Dear colleague,

The diffusion length that you read from a constant-photovoltage scan of p-type InP rests on the assumption that the depletion layer under the illuminated surface is thin. Here I keep its width $W$ finite and follow it into the intercept. The term of first order in $W$ changes the slope of your plot and leaves the intercept where it was. The intercept moves at second order, toward a longer apparent diffusion length. For the model substrate specified below, the shift is 2.6 percent.

### The premises I keep

Let $z$ be the depth below the surface. The wafer is uniform, semi-infinite and evenly illuminated, in steady state at open circuit. A depletion layer occupies $0<z<W$, with neutral p-type material beyond it. For an acceptor density $N_A$, a static dielectric constant $\varepsilon_r$ and a band bending of magnitude $\psi$ under illumination, the depletion approximation gives

$$W=\sqrt{\frac{2\varepsilon_r\varepsilon_0\psi}{qN_A}},\tag{1}$$

where $q$ is the elementary charge.

The photon flux $\Phi$ is the part that enters the wafer, after reflection, and all of it is absorbed. Each photon makes one electron–hole pair, and luminescence is not reabsorbed. The generation rate is then $\alpha\Phi e^{-\alpha z}$, with the same absorption coefficient $\alpha$ in both regions. I write $x=1/\alpha$ for the absorption length, the abscissa of your plot.

Injection is low. In the neutral region the excess electrons, of density $n(z)$, move by diffusion with a constant coefficient $D$ and a constant lifetime $\tau$. Their diffusion length is $L=\sqrt{D\tau}$, and their density at the depletion edge is $n_W=n(W)$.

I take both quasi-Fermi levels to be flat across the depletion layer. Traps and surface states exchange carriers with the bands and are not excited directly by the light. The splitting of the two levels, which $n_W$ fixes, then determines the trap occupations, the band bending and the net recombination rate $U$ per unit area in the layer and at the surface together. I identify the photovoltage with the reduction of the band bending from its dark value, and take it to be monotonic in $n_W$.

It follows that when you hold the photovoltage constant, you hold $n_W$, $\psi$, $W$ and $U$ constant as well, whatever the wavelength.

### Where the thin layer enters

In the neutral region the electrons obey

$$D\frac{d^2n}{dz^2}-\frac{D}{L^2}\,n+\alpha\Phi e^{-\alpha z}=0 .$$

With $u=z-W$, the solution that equals $n_W$ at the edge and vanishes at great depth is

$$n=n_We^{-u/L}+\frac{\alpha\Phi L^2e^{-\alpha W}}{D\,(1-\alpha^2L^2)}\left(e^{-\alpha u}-e^{-u/L}\right),$$

where the case $\alpha L=1$ is understood as a limit. The electron flux from the neutral region into the depletion layer is therefore

$$D\left.\frac{dn}{dz}\right|_{W}=\Phi e^{-\alpha W}\frac{\alpha L}{1+\alpha L}-\frac{Dn_W}{L}.$$

A further $\Phi(1-e^{-\alpha W})$ electrons per unit area and time are generated inside the layer. At open circuit these two supplies together equal $U$. Collecting the terms that contain $\Phi$ on the left gives

$$\Phi\left[\left(1-e^{-\alpha W}\right)+e^{-\alpha W}\frac{\alpha L}{1+\alpha L}\right]=U+\frac{Dn_W}{L}\equiv\Phi_0 .\tag{2}$$

The right side is constant during your scan. Recombination in the depletion layer and at the surface thus sets the scale $\Phi_0$ of the ordinate and has no effect on the intercept. The bracket is the collection efficiency

$$\eta=1-\frac{e^{-\alpha W}}{1+\alpha L},\tag{3}$$

and the flux that you record is $\Phi=\Phi_0/\eta$.

The thin-layer assumption enters the bracket of Eq. (2) twice. It discards the pairs generated inside the layer, and it discards the attenuation of the light on its way to the neutral region. With both steps taken, $\eta=\alpha L/(1+\alpha L)$ and

$$\Phi=\frac{\Phi_0}{L}\,(x+L).\tag{4}$$

This is Goodman's result: the flux is linear in $1/\alpha$ and extrapolates to zero at $1/\alpha=-L$.

### Why the first order leaves the intercept alone

With $W$ retained, Eq. (3) rearranges to

$$\frac{\Phi}{\Phi_0}=\frac{x+L}{L+w(x)},\qquad w(x)=\int_0^We^{-z/x}\,dz=x\left(1-e^{-W/x}\right).\tag{5}$$

The factor $x+L$ survives. Any shift of the intercept must therefore come from the variation of $w$ across your scan. For $\alpha W\ll1$,

$$w=W-\frac{\alpha W^2}{2}+\frac{\alpha^2W^3}{6}-\dots\tag{6}$$

and the first term does not depend on wavelength. If also $W\ll L$,

$$\frac{\Phi}{\Phi_0}=\frac{x+L}{L+W}\left[1+\frac{W^2}{2Lx}+O(W^3)\right].\tag{7}$$

To first order the slope changes from $\Phi_0/L$ to $\Phi_0/(L+W)$, while the zero stays at $x=-L$. You should therefore not subtract $W$ from the measured length.

The depth dependence of the collection shows the origin of this cancellation. The bracket of Eq. (2) can be written as

$$\eta=\int_0^\infty\alpha e^{-\alpha z}P(z)\,dz,$$

with $P=1$ inside the layer and $P=e^{(W-z)/L}$ beyond it. If $P$ followed that exponential all the way to the surface, $\eta$ would be $e^{W/L}L/(x+L)$, and you would obtain Goodman's line with a different slope. The actual $P$ falls short of the exponential inside the layer, and the missing area is

$$\int_0^W\left(e^{(W-z)/L}-1\right)dz=L\left(e^{W/L}-1\right)-W=\frac{W^2}{2L}+O(W^3).$$

To leading order this is a triangle of base $W$ and height $W/L$. It lies at the surface, where the generation rate per unit flux is $\alpha$, so

$$\eta=\frac{e^{W/L}L}{x+L}-\frac{\alpha W^2}{2L}+O(W^3).$$

The length that governs the departure from a straight line is thus $W^2/2L$.

### The shift of the intercept

Since Eq. (5) is curved, the intercept depends on how the line is drawn. I draw it through the two end readings of the scan, $\Phi_1$ at $x_1=1/\alpha_1$ and $\Phi_2$ at $x_2=1/\alpha_2$, with $x_1>x_2$. It reaches zero flux at $x=-L_{\rm app}$, where the apparent diffusion length is

$$L_{\rm app}=\frac{\Phi_2x_1-\Phi_1x_2}{\Phi_1-\Phi_2}.\tag{8}$$

Subtracting $L$ gives

$$\delta L\equiv L_{\rm app}-L=\frac{\Phi_2(x_1+L)-\Phi_1(x_2+L)}{\Phi_1-\Phi_2}.$$

Insert Eq. (5), write $w_i=w(x_i)$, and multiply numerator and denominator by $(L+w_1)(L+w_2)/\Phi_0$. The result, with no expansion in $W$, is

$$\delta L=\frac{(x_1+L)(x_2+L)(w_1-w_2)}{(x_1+L)(L+w_2)-(x_2+L)(L+w_1)}.\tag{9}$$

Its sign follows from two observations. The integrand that defines $w$ increases with $x$, so $w_1>w_2$ and the numerator is positive. The efficiency in Eq. (3) increases with $\alpha$, so $\Phi_1>\Phi_2$, and the denominator, a positive multiple of $\Phi_1-\Phi_2$, is positive too. Under my premises the intercept overestimates $L$ for every $W>0$.

To extract the first correction, use Eq. (6) in the numerator:

$$w_1-w_2=\frac{W^2}{2}\,\frac{x_1-x_2}{x_1x_2}\left[1-\frac{(\alpha_1+\alpha_2)W}{3}+O(W^2)\right].$$

The denominator is $(x_1-x_2)(L+W)+O(W^2)$. The factor $x_1-x_2$ cancels, and the leading term is

$$\boxed{\;\delta L_2=\frac{W^2}{2L}\,(1+\alpha_1L)(1+\alpha_2L)\;}\tag{10}$$

where the subscript marks the order in $W$. Carrying one more order gives

$$\delta L=\delta L_2\left[1-\frac{W}{L}-\frac{(\alpha_1+\alpha_2)W}{3}+O(W^2)\right].\tag{11}$$

The expansion requires both $W\ll L$ and $\alpha_2W\ll1$.

Equation (10) is the missing area $W^2/2L$ multiplied by one factor $1+\alpha_iL=(x_i+L)/x_i$ for each end of the scan. Each factor is the distance from that reading to the intercept, measured in units of its own absorption length. A scan with absorption lengths shorter than $L$ therefore amplifies the error. As a fraction of $L$, and with Eq. (1) for $W$,

$$\frac{\delta L_2}{L}=\frac{\varepsilon_r\varepsilon_0\psi}{qN_A}\left(\frac1L+\alpha_1\right)\left(\frac1L+\alpha_2\right).\tag{12}$$

At this order the fractional error is proportional to the band bending and inversely proportional to the doping. It exceeds $W^2/2L^2$ however weak the absorption, and it exceeds $\alpha_1\alpha_2W^2/2$ however long the diffusion length.

### Its size for a p-type InP substrate

I use two compiled values for InP at 300 K: the band gap $E_g$ = 1.35 eV (Wing 2021) and the static dielectric constant $\varepsilon_r$ = 12.34 (Rakita 2019). The gap corresponds to a wavelength of 918 nm. Let your scan run from 910 nm to 800 nm.

The remaining quantities are assumed parameters of a model substrate, so the results below belong to that model. I assume $N_A$ = 2 × 10¹⁶ cm$^{-3}$, a band bending under illumination of $\psi$ = 0.5 V, and $L$ = 2 µm. For the absorption at photon energy $E$, I assume a square-root edge,

$$\alpha=\alpha_0\sqrt{\frac{E-E_g}{E_g}},$$

with an assumed $\alpha_0$ = 4 × 10⁴ cm$^{-1}$.

The absorption lengths at the ends of the scan are then $x_1$ = 2.60 µm and $x_2$ = 0.650 µm. Equation (1) gives $W$ = 0.185 µm, so the expansion parameters are $W/L$ = 0.092 and $\alpha_2W$ = 0.28.

The length $W^2/2L$ is 8.52 nm. The two end factors multiply it by 7.21, and Eq. (10) gives $\delta L_2$ = 61.5 nm. The next order, Eq. (11), lowers this to 48.5 nm. The full expression, Eq. (9), lies between the two, at 51.2 nm, which is less than a third of $W$. You would report $L_{\rm app}$ = 2.051 µm, too long by 2.6 percent. The slope of the same line, which responds at first order, is 9.2 percent below $\Phi_0/L$.

The table varies the assumed doping and keeps the other parameters fixed.

| $N_A$ (cm$^{-3}$) | $W$ (µm) | $\alpha_2W$ | Leading shift, Eq. (10) (percent of $L$) | Full shift, Eq. (9) (percent of $L$) |
|---|---|---|---|---|
| 2 × 10¹⁵ | 0.584 | 0.90 | 30.7 | 19.6 |
| 5 × 10¹⁵ | 0.369 | 0.57 | 12.3 | 8.90 |
| 2 × 10¹⁶ | 0.185 | 0.28 | 3.07 | 2.56 |
| 2 × 10¹⁷ | 0.0584 | 0.090 | 0.307 | 0.288 |

The leading term exceeds the full shift in every row. In the last row the two agree to within a tenth. In the first, the leading term is too large by more than half, and you need Eq. (9).

How fast does the error fall with doping, and where does the leading term suffice? The plot shows the full and leading shifts against $N_A$, for $\psi$ = 0.5 V, $L$ = 2 µm and the scan from 910 nm to 800 nm, with a horizontal line at 1 percent. The leading shift falls as $1/N_A$, and the full shift, well below it at light doping, approaches it as the depletion layer thins.

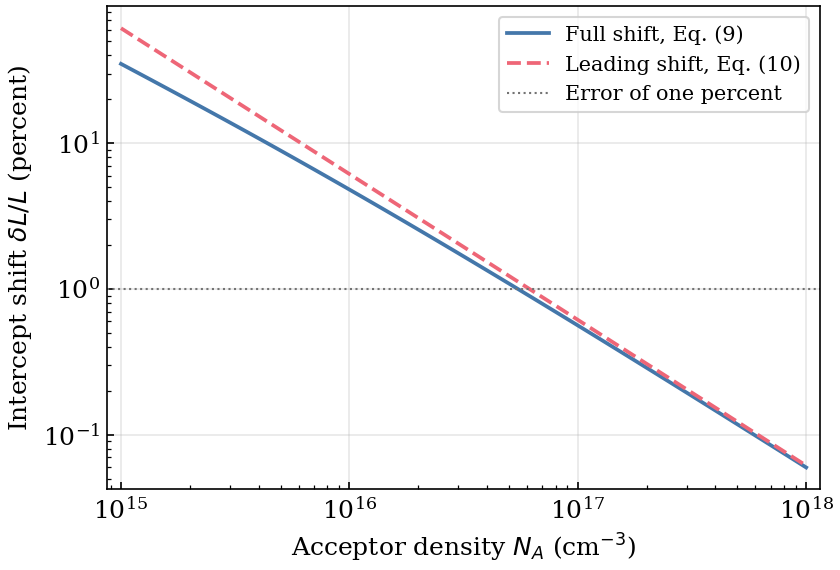

If you want the leading shift below 1 percent, Eq. (12) requires $N_A$ above 6.1 × 10¹⁶ cm$^{-3}$. At that doping the full shift is 0.90 percent.

### What the plot shows, and how to correct it

The same term that moves the intercept also bends the plot. In Eq. (7), the part of $\Phi/\Phi_0$ that is not linear in $x$ is $W^2/(2Lx)$ at leading order. Between the end readings, the straight line therefore lies above the curve by

$$\frac{\Delta\Phi}{\Phi_0}=\frac{W^2}{2L}\,\frac{(x_1-x)(x-x_2)}{x\,x_1x_2}.$$

This gap is greatest at $x_m=\sqrt{x_1x_2}$. Dividing by the flux there, from Eq. (4), gives the relative sag

$$\frac{\Delta\Phi}{\Phi}=\frac{W^2\left(\sqrt{\alpha_2}-\sqrt{\alpha_1}\right)^2}{2\,(x_m+L)}.\tag{13}$$

For the model substrate with $N_A$ = 2 × 10¹⁶ cm$^{-3}$, Eq. (13) gives 0.20 percent, and the full curve of Eq. (5) gives 0.15 percent at the same point. The fractional error in $L$ is more than ten times this sag. A plot that is straight to within a given percentage therefore does not establish $L$ to that percentage.

You can remove the error if you know $W$ at the working photovoltage, for instance from the depletion capacitance per unit area, $\varepsilon_r\varepsilon_0/W$. By Eq. (5),

$$\Phi\,\left[L+w(x)\right]=\Phi_0\,(x+L),$$

so the weighted flux on the left is linear in $x$ and vanishes at $x=-L$. This relation holds for any $W$ under the premises I listed at the start. The weight contains the unknown $L$, so begin with $L_{\rm app}$ in its place: multiply each reading by $L_{\rm app}+w(x)$ and apply Eq. (8) again. For the model substrate, one such pass takes the result from 2.051 µm to 2.001 µm, and the error from 2.6 percent to 0.058 percent.